Hexagonal warping of the surface cone of Bi₂Te₃ and Bi₂Se₃

Student: An isotropic Dirac cone has circular constant-energy contours. You say that on the surface of Bi₂Te₃ or Bi₂Se₃ they can become hexagons with hollow sides. What do you assume to get that?

Lecturer: I begin with four premises, which define a model of the surface. First, the electrons are independent, with a wave vector (kx, ky) in the surface plane, measured from the zone centre. Second, the surface has time-reversal symmetry and the point group C3v: a threefold axis along the normal z, and three mirror planes containing it. I choose the axes so that one mirror sends x to −x. Third, we keep one pair of states, degenerate at the zone centre, that transforms like a spin 1/2. The Pauli matrices σ = (σx, σy, σz) act on this pair, and "spin" will mean the expectation value of σ. Fourth, the Hamiltonian is a power series in the wave vector, cut after third order.

Student: That contains no potential and no orbitals. How can it fix a Hamiltonian?

Lecturer: It fixes the form and leaves a few constants. Any Hermitian 2 × 2 matrix can be written

H = h₀ + hx σx + hy σy + hz σz,   (1)

with real functions h₀ and h = (hx, hy, hz) of the wave vector. Put kx = k cos θ and ky = k sin θ, and define k₊ = kx + iky = k exp(iθ) and k₋ = kx − iky. We expand in the monomials k₊ᵐk₋ⁿ and impose each symmetry in turn.

Time reversal changes the sign of both the wave vector and σ. For H to be invariant, h₀ must be even in the wave vector and h must be odd. So h₀ contains degrees 0 and 2, and h contains degrees 1 and 3.

Student: And the rotation? The spin turns as well as the wave vector.

Lecturer: Yes, so h at the rotated wave vector must equal the rotated h. A rotation by 2π/3 multiplies k₊ᵐk₋ⁿ by exp[2πi(m − n)/3]. It leaves h₀ and hz unchanged, so their monomials need m − n to be a multiple of 3. It multiplies hx + ihy by exp(2πi/3), so there m − n − 1 must be a multiple of 3.

At degree 1, m − n is ±1. At degree 2 it is 0 or ±2, and at degree 3 it is ±1 or ±3. Selecting the allowed values, and using k₊k₋ = k², gives

h₀ = C + Dk²,
hx + ihy = (b + b′k²) k₊,
hz = λ Re k₊³ + λ′ Im k₊³,

where b and b′ are complex and the other constants are real.

Student: Then you have two cubic terms in hz, and the in-plane spin can make any angle with the wave vector.

Lecturer: The mirror settles both. It sends kx to −kx. Spin is an axial vector, so σx is kept while σy and σz change sign. Hence hx must be even in kx, and hy and hz must be odd. The term bk₊ contributes kx Re b − ky Im b to hx, so Re b = 0, and likewise Re b′ = 0. Next,

Re k₊³ = kx³ − 3kx ky²,   Im k₊³ = 3kx² ky − ky³.

The first is odd in kx and survives. The second is even, so λ′ = 0. The other two mirrors are products of this one with the rotations and add no condition. Writing b = iv and b′ = iv′, we have

H = C + Dk² + (v + v′k²)(kx σy − ky σx) + (λ/2)(k₊³ + k₋³) σz.   (2)

Student: I expected just the v and λ terms. You can't drop D and v′ by symmetry.

Lecturer: I can't. The constant C goes by measuring energy from the degeneracy at k = 0, the Dirac point. Setting D = v′ = 0 is a fifth premise. Both terms are invariant under every rotation about z, so without λ they would leave the contours circular. I also take v and λ positive. The model is then

H = v(kx σy − ky σx) + (λ/2)(k₊³ + k₋³) σz,   (3)

and everything that follows rests on these five premises. Here v is an energy times a length, so the velocity at the Dirac point is v/ħ, and λ is an energy times a length cubed.

Student: Now diagonalise it.

Lecturer: In polar form,

h = (−vk sin θ, vk cos θ, λk³ cos 3θ).

The Pauli matrices anticommute and each squares to 1, so H² = |h|². Since H is traceless, its eigenvalues are ±|h|:

E = ±√(v²k² + λ²k⁶ cos² 3θ).   (4)

Student: That repeats every 60°. You put in a threefold axis and got a sixfold one.

Lecturer: Time reversal makes the energy invariant under θ → θ + 180°. Combining that with a rotation by −120° gives 60°. The spin keeps the threefold pattern. For k > 0, the projector onto the state of energy E is P = (1 + H/E)/2, since this equals 1 on that state and 0 on the state of energy −E. The trace of a product of two Pauli matrices is 2 if they are the same and 0 otherwise, so the spin is s = Tr(Pσ) = h/E:

sx = −vk sin θ/E,   sy = vk cos θ/E,   sz = λk³ cos 3θ/E.   (5)

This holds on both branches, with E carrying its sign. The in-plane spin is perpendicular to the wave vector, and the cubic term tilts the spin out of the plane.

Student: A σz term sounds like a magnetic field. Shouldn't it open a gap and magnetise the surface?

Lecturer: It vanishes at k = 0, so the two branches of (4) still touch. And cos 3θ changes sign under θ → θ + 180°, so states of equal energy at opposite wave vectors have opposite sz. The sum around a contour is zero.

Student: Then show me the hollow sides.

Lecturer: First remove the constants. Define

k₀ = √(v/λ),   E₀ = vk₀ = v√(v/λ),   q = k/k₀,   ε = |E|/E₀.

Then (4) becomes

ε² = q² + q⁶ cos² 3θ.   (6)

At fixed θ the right side rises steadily from zero without bound, so each ε > 0 gives one closed curve around the origin. Its radius is greatest, q = ε, where cos 3θ = 0. These six corners lie at θ = 30°, 90° and so on, in the mirror planes. The radius is least where cos² 3θ = 1, at θ = 0°, 60° and so on, the midpoints of the six sides.

Student: A smaller radius doesn't make a side concave. The midpoint of a straight side is also closer to the centre than its ends are.

Lecturer: Right, we need the curvature κ, which I count positive for a circle. The contour is a level curve of

G = (q² + q⁶ cos² 3θ)/2,

and ∇G points outward. Let t be the unit tangent and ℓ the arc length, so that dt/dℓ = −κ∇G/|∇G|. Along the curve t·∇G = 0. Differentiating this with respect to ℓ gives t·Mt − κ|∇G| = 0, where M is the matrix of second derivatives of G.

Use components along the radial and angular unit vectors, labelled 1 and 2. The gradient is (G₁, G₂) and t = (−G₂, G₁)/|∇G|, so

κ = N/|∇G|³,   N = M₁₁G₂² − 2M₁₂G₁G₂ + M₂₂G₁².   (7)

Abbreviate α = q⁴ cos² 3θ, β = q⁴ sin² 3θ and γ = q⁴ cos 3θ sin 3θ, so that γ² = αβ. Then

G₁ = ∂G/∂q = q(1 + 3α),
G₂ = (1/q) ∂G/∂θ = −3qγ,
M₁₁ = ∂²G/∂q² = 1 + 15α,
M₁₂ = ∂G₂/∂q = −15γ,
M₂₂ = (1/q) ∂G/∂q + (1/q²) ∂²G/∂θ² = 1 − 6α + 9β.

Substituting in (7) gives

N/q² = 9αβ(1 + 15α) − 90αβ(1 + 3α) + (1 − 6α + 9β)(1 + 3α)²,

and collecting the terms in β gives

N/q² = (1 − 6α)(1 + 3α)² + 9β(1 − 3α − 6α²).   (8)

At the midpoint of a side, β = 0, α = q⁴ and |∇G| = q(1 + 3q⁴). There

κq = (1 − 6q⁴)/(1 + 3q⁴).   (9)

This changes sign at q⁴ = 1/6, where (6) gives ε² = q²(1 + q⁴) = 7/6^(3/2). The midpoint radius grows with ε, so the sides are concave at their midpoints whenever |E| exceeds

Ec = [√7/6^(3/4)] v√(v/λ) ≈ 0.69 v√(v/λ).   (10)

Student: You checked one direction. The contour might cave in somewhere else at a lower energy.

Lecturer: Equation (8) rules that out. Suppose α < 1/6. The first term is then positive. The second is not negative, because β ≥ 0 and 1 − 3α − 6α² > 1 − 1/2 − 1/6 = 1/3. A point of zero or negative curvature therefore needs α ≥ 1/6. But q² ≥ √α, so at such a point

ε² = q²(1 + α) ≥ √α (1 + α) ≥ 7/6^(3/2).

For 0 < |E| < Ec the curvature is positive all the way round, and the contour is convex.

Compare the circle of the unwarped cone with the side of the contour (6) around θ = 0, drawn at three energies with the wave vector in units of |E|/v, so that the corners at θ = ±30° stay fixed on the circle. The side still bulges outward at |E| = 2Ec/3, is flat at its midpoint at Ec, and is hollow at 2Ec. In these units the curves are the same for all positive v and λ.

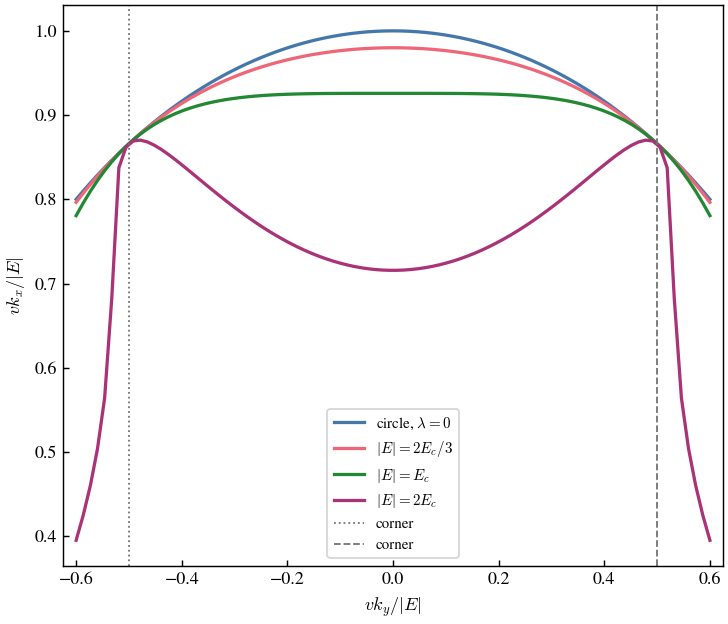

Student: How far has the spin tilted when the sides go flat?

Lecturer: From (4) and (5), sz² = 1 − v²k²/E². On a given contour this is greatest where k is least, at the midpoints, and there

|sz| = q²/√(1 + q⁴).   (11)

At q⁴ = 1/6 it equals 1/√7, a tilt of 22.2° out of the plane, whatever the values of v and λ.

Student: Give me numbers for Bi₂Se₃. If the warping is weak, do the sides turn concave anywhere inside the bulk gap?

Lecturer: Take the compiled band gap Eg = 0.3 eV (listed by Park, 2016). For the surface, assume the model values v = 3.5 eV Å and λ = 120 eV Å³, and assume that the Dirac point lies inside that gap. The results belong to this model and are not measured properties of Bi₂Se₃.

The scales are k₀ = 0.171 Å⁻¹ and E₀ = 0.598 eV, so (10) gives Ec = 0.413 eV. Every energy inside the gap lies within Eg of the Dirac point, and Ec is larger than Eg. Every contour inside the gap is therefore convex. Solving Ec > Eg for λ gives the condition

λ < 7v³/(6^(3/2) Eg²) = 227 eV Å³,

and the assumed warping is weak in this sense.

Student: Then what does the cubic term change below the threshold?

Lecturer: Take E = 0.25 eV on the upper branch, so that ε = 0.418. The corners lie at k = E/v = 0.0714 Å⁻¹. Solving (6) at θ = 0 gives q = 0.412, so the midpoints lie at k = 0.0704 Å⁻¹, closer to the centre by 1.4 percent. Equation (9) gives κq = 0.761 there, against 1 for a circle, so the sides are flattened but still convex. By (11), sz alternates between +0.168 and −0.168 from one midpoint to the next, a tilt of 9.6° above and below the surface plane.